# Always-stable predictor–corrector (ASPC): limits and scaling

## Scheme and premises

At each molecular-dynamics step $\Delta t$, Kolafa's ASPC extrapolates the electronic state $x$ from $K$ earlier steps and applies the self-consistent-field (SCF) map $F$ once:

$$x_n^p=\sum_{m=1}^K B_mx_{n-m},\qquad x_n=\omega F(x_n^p)+(1-\omega)x_n^p,$$

$$B_m=(-1)^{m+1}\frac{m}{c_K}\binom{2{K}}{K-m},\qquad c_K=\binom{2{K}-2}{K-1}.$$

We linearise $F$ about its fixed point $x_n^*$, take its Jacobian as constant and diagonalisable, and follow one eigenmode with real eigenvalue $-1<\lambda<1$:

$$x_n=gx_n^p+(1-g)x_n^*,\qquad g=1-\omega(1-\lambda).\tag{1}$$

The nuclei are one coordinate $q$ of mass $\mu$, with $x^*=sq$ and energy $E=\frac12\mu\Omega^2q^2+\frac12\kappa(x-sq)^2$, $\kappa>0$. Verlet integration with the force $-\partial E/\partial q$ at fixed $x_n$ gives

$$q_{n+1}-2q_n+q_{n-1}=-(\Omega\Delta t)^2\left[q_n-\eta\left(\frac{x_n}{s}-q_n\right)\right],\qquad \eta=\frac{\kappa s^2}{\mu\Omega^2}.\tag{2}$$

## Dimensional analysis

Written for $q$ and $x/s$, these equations contain five pure numbers: $K$, $\omega$, $\lambda$, $\eta$ and $\Omega\Delta t$. We will take the largest $\omega$ that is stable for every $\lambda$, so any rate is $\Omega$ times a function of the other four. For converged dynamics ($x=x^*$) with $\Omega\Delta t<2$, the phase advance $\theta$ per step obeys $2\sin(\theta/2)=\Omega\Delta t$.

## Moments of the predictor

Define $P(z)=\sum_mB_mz^m$ and $M_p=\sum_mB_mm^p$. With $u_m=\binom{2{K}-2}{K-m}$, zero for $m>K$, we have $m\binom{2{K}}{K-m}=K(u_m-u_{m+2})$. The odd-$m$ coefficients therefore telescope to $K$ and the even ones to $1-K$:

$$P(1)=\sum_mB_m=1,\qquad P(-1)=-(2{K}-1).$$

Differentiating the binomial expansion $(2\sin\frac\theta2)^{2{K}}=\binom{2{K}}{K}+2\sum_m(-1)^m\binom{2{K}}{K-m}\cos m\theta$ gives

$$S(\theta)\equiv\sum_mB_m\sin m\theta=b\sin\theta\left(2\sin\frac\theta2\right)^{2{K}-2},\qquad b=\frac K{c_K}.\tag{3}$$

Since $S$ starts at $b\theta^{2{K}-1}$, the odd moments vanish through order $2{K}-3$, and $M_{2{K}-1}=(-1)^{K-1}(2{K}-1)!\,b$.

For $K\ge2$, the identity $(K^2-m^2)\binom{2{K}}{K-m}=2{K}(2{K}-1)\binom{2{K}-2}{K-1-m}$ yields

$$M_{p+2}(K)=K^2M_p(K)-\frac{K(K-1)(2{K}-1)}{2{K}-3}M_p(K-1).$$

Starting from $M_0=1$,

$$M_2=-\frac K{2{K}-3},\qquad A\equiv-\frac{M_2}{2},\qquad M_4=\frac{K(4{K}-1)}{(2{K}-3)(2{K}-5)}.$$

On a smooth trajectory the predictor's error is $\sum_{p\ge1}M_p(-\Delta t)^px^{(p)}/p!$. For $K\ge2$ it starts at $-A\,\Delta t^2\ddot x$, while the first term that changes sign under time reversal has order $\Delta t^{2{K}-1}$.

## Stability bounds the mixing

For prescribed nuclear motion, free solutions $x_n\propto\zeta^n$ of (1) satisfy $\zeta^K[1-gP(1/\zeta)]=0$. All roots are zero at $g=0$ and move continuously with $g$. For real $g$, a root on the unit circle requires real $P$, which by (3) means $\zeta=\pm1$, hence $g=1$ or $g=-1/(2{K}-1)$. Beyond either value, $1-gP(z)$ changes sign inside $-1<z<1$, giving a growing solution. The stable interval is therefore

$$-\frac1{2{K}-1}<g<1.$$

As $\lambda$ spans $(-1,1)$, $g$ spans $(1-2\omega,1)$. The largest mixing that is stable for every such $\lambda$, used from here on, is

$$\boxed{\omega=\frac K{2{K}-1}}$$

The premise of a real spectrum is needed: for $K=2$, the convergent eigenvalue $\lambda=(-1+3i)/5$ produces the undamped root $\zeta=i$.

## Response and friction

Drive (1) with $x_n^*\propto e^{in\theta}$. The steady relative error is

$$\varepsilon\equiv\frac x{x^*}-1=\frac{GD}{1-GD},\qquad G=\frac g{1-g}=\frac{2{K}-1}{K(1-\lambda)}-1,\tag{4}$$

$$D=P(e^{-i\theta})-1=\left(A\theta^2+\frac{M_4}{24}\theta^4+\dots\right)-iS(\theta).$$

With $q_n\propto e^{in\theta'}$, equation (2) becomes

$$4\sin^2(\theta'/2)=(\Omega\Delta t)^2[1-\eta\,\varepsilon(\theta')].\tag{5}$$

To first order in $\eta$, $\theta'-\theta=-\eta\varepsilon\tan(\theta/2)$. The mode's energy decays at the rate $\Gamma=(2/\Delta t)\operatorname{Im}\theta'$. Using $\mathrm{Im}\,\varepsilon=-GS/|1-GD|^2$,

$$\Gamma=\frac{\eta Gb\,\Omega\,(\Omega\Delta t)^{2{K}-1}}{|1-GD|^2}.\tag{6}$$

## Regimes and crossovers

We take $K\ge2$ unless stated otherwise.

### Time step

For $\theta\ll1$ and $|G|A\theta^2\ll1$, expanding (4) gives

$$\mathrm{Re}\,\varepsilon=GA\theta^2\left[1+\left(GA+\frac{M_4}{24A}\right)\theta^2+\dots\right],\qquad \mathrm{Im}\,\varepsilon\simeq-Gb\,\theta^{2{K}-1}.$$

At the opposite end, $\Omega\Delta t\to2$ and $\theta\to\pi$, so

$$\frac{x^*}{x}=(2{K}-1)\frac{1+\lambda}{1-\lambda}+i\,4^{K-1}Gb\,(\pi-\theta)+\dots$$

The response at $\theta=\pi$ thus diverges as $\lambda\to-1$.

### SCF eigenvalue

For small $\lambda$, $G=[K-1+(2{K}-1)\lambda+\dots]/K$. Even a map that converges in one application leaves an error, because $\omega<1$.

$G$ changes sign at $\lambda_0=-(K-1)/K$ and tends to $-1/(2{K})$ as $\lambda\to-1$. By (6), the nuclear mode is damped above $\lambda_0$ and heated below it, although (1) is stable on both sides.

For slow convergence, $\lambda\to1$, $G$ diverges and a resonance appears where $G\,\mathrm{Re}\,D=1$:

$$\theta_r=\frac1{\sqrt{GA}}\left[1-\frac{M_4}{48A^2G}+\dots\right].$$

Away from resonance and for small $\theta$, $x/x^*\simeq1/(1-\theta^2/\theta_r^2)$. The electrons follow the nuclei for $\theta\ll\theta_r$ and move in antiphase, with relative amplitude $(\theta_r/\theta)^2$, for $\theta\gg\theta_r$. Solving $GD=1$ at $\theta=\theta_r+i\gamma$ gives the decay of transients per step, $\gamma\simeq b\,\theta_r^{2{K}-2}/|M_2|$.

### History length

For $K=1$, $B_1=\omega=1$ and $D=-i\theta-\theta^2/2+\dots$, so the leading error is first order and irreversible. For large $K$,

$$GA=\frac1{4(1-\lambda)}\left[1+\lambda+\frac{1+3\lambda}{2{K}}+\dots\right],$$

so the reversible error approaches a nonzero limit. The irreversible part keeps falling, since (3) gives

$$\frac{S_{K+1}}{S_K}=\frac{K+1}{2(2{K}-1)}(\Omega\Delta t)^2=\left(\frac{\Omega\Delta t}2\right)^2\left[1+\frac3{2{K}}+\dots\right].$$

The price is $K$ stored states, a worst-case amplification of their errors by $\sum_m|B_m|=2{K}-1$, and, for small $\theta_r$, slower decay of transients.

### Coupling

For small $\eta$, $\theta\ll1$ and $|G|A\theta^2\ll1$, the relative frequency shift is $(\frac1{24}-\frac12\eta GA)(\Omega\Delta t)^2$. The electronic term overtakes Verlet's own at $\eta GA=1/12$.

For $G>0$, a root of (5) leaves the unit circle at $\theta'=\pi$, where $D=-2{K}$, so the coupled scheme is stable for

$$(\Omega\Delta t)^2\left[1+\frac{2{K}G\eta}{1+2{K}G}\right]<4.$$

For $\eta$ in this range and $\theta\ll\min(1,\theta_r)$, insert $\varepsilon\simeq GA\theta'^2-iGb\,\theta'^{2{K}-1}$ into (5). The mass is multiplied by $Z=1+\eta GA(\Omega\Delta t)^2$, and

$$\Gamma\simeq\eta Gb\,\Omega\,(\Omega\Delta t)^{2{K}-1}Z^{-K}.$$

Friction grows linearly at small $\eta$ and peaks at $Z=K/(K-1)$, provided that this point lies in the stable range.

### Step limits and cost

Require $|\varepsilon|\le\varepsilon_0$ and $\Gamma t_{\rm run}\le1$ for a run of length $t_{\rm run}$. At leading order, with $G>0$ and $Z\simeq1$, the largest steps are

$$\Delta t_\varepsilon=\frac1\Omega\sqrt{\frac{\varepsilon_0}{GA}},\qquad \Delta t_\Gamma=\frac1\Omega\left(\eta Gb\,\Omega t_{\rm run}\right)^{-1/(2{K}-1)}.$$

When the first limit binds, the number of SCF-map evaluations, $t_{\rm run}/\Delta t$, grows as $(1-\lambda)^{-1/2}$ for $\lambda\to1$.

## Numbers for a model Ge₂Sb₂Te₅ melt

We represent the melt by one mode with an assumed period $2\pi/\Omega$ of 200 fs, an assumed $\lambda$ of 0.9 and an assumed $\eta$ of 0.2. All results belong to this model. We use one corrector per step of 2 fs, so $\Omega\Delta t$ = 0.0628, with a run of 1 ns and a tolerance $\varepsilon_0$ = 0.05.

The table uses (4) and (6); $\Delta t_r$ is the step at which $\theta$ reaches the first root of $G\,\mathrm{Re}\,D=1$.

| $K$ | $\omega$ | $G$ | $\lvert\varepsilon\rvert$ | $1/\Gamma$ (ps) | $\Delta t_r$ (fs) |
|---|---|---|---|---|---|
| 2 | 2/3 | 14 | 0.0585 | 40.9 | 8.67 |
| 3 | 3/5 | 15.7 | 0.0320 | 1.95 × 10⁴ | 10.8 |
| 4 | 4/7 | 16.5 | 0.0268 | 1.18 × 10⁷ | 11.9 |
| 5 | 5/9 | 17 | 0.0246 | 8.18 × 10⁹ | 12.5 |

For $K=2$, solving (5) without expanding in $\eta$ gives $1/\Gamma$ = 42.0 ps. For $K=1$, $|\varepsilon|$ = 0.486, while the leading-order limit at large $K$ is 0.0188.

A resonance peak near $\Delta t_r$, which is 8.67 fs for $K=2$ and 10.8 fs for $K=3$, ends the quadratic growth of the error $|\varepsilon|$ from (4), plotted against the step for $\lambda$ = 0.9 and a period of 200 fs. Beyond the peak the electrons no longer follow the nuclei and $|\varepsilon|$ is close to 1. At small steps the error for $K=1$ is linear in $\Delta t$ and much larger, while the curves for $K=2$ and $K=3$ run parallel to the large-$K$ limit, so a longer history lowers only their prefactor.

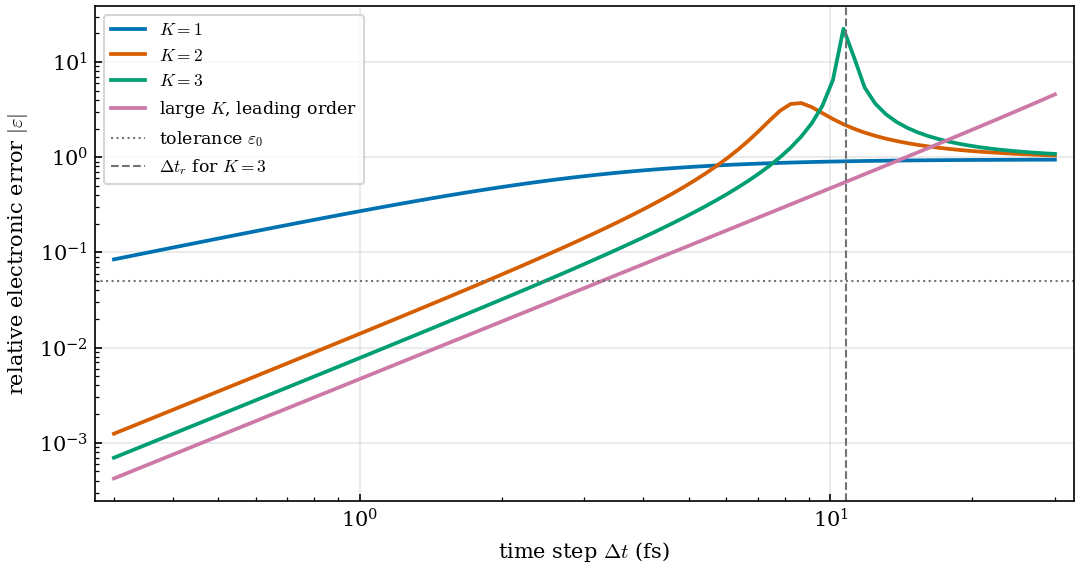

At $K=2$ friction limits the step: $\Delta t_\Gamma$ = 0.716 fs against $\Delta t_\varepsilon$ = 1.90 fs. At $K=3$ the order reverses, with 3.67 fs against 2.54 fs.

At the chosen step, $K=3$ is the shortest history that meets both requirements. Its electronic error lowers the mode frequency by 0.321 %, whereas Verlet integration raises it by 0.0165 %.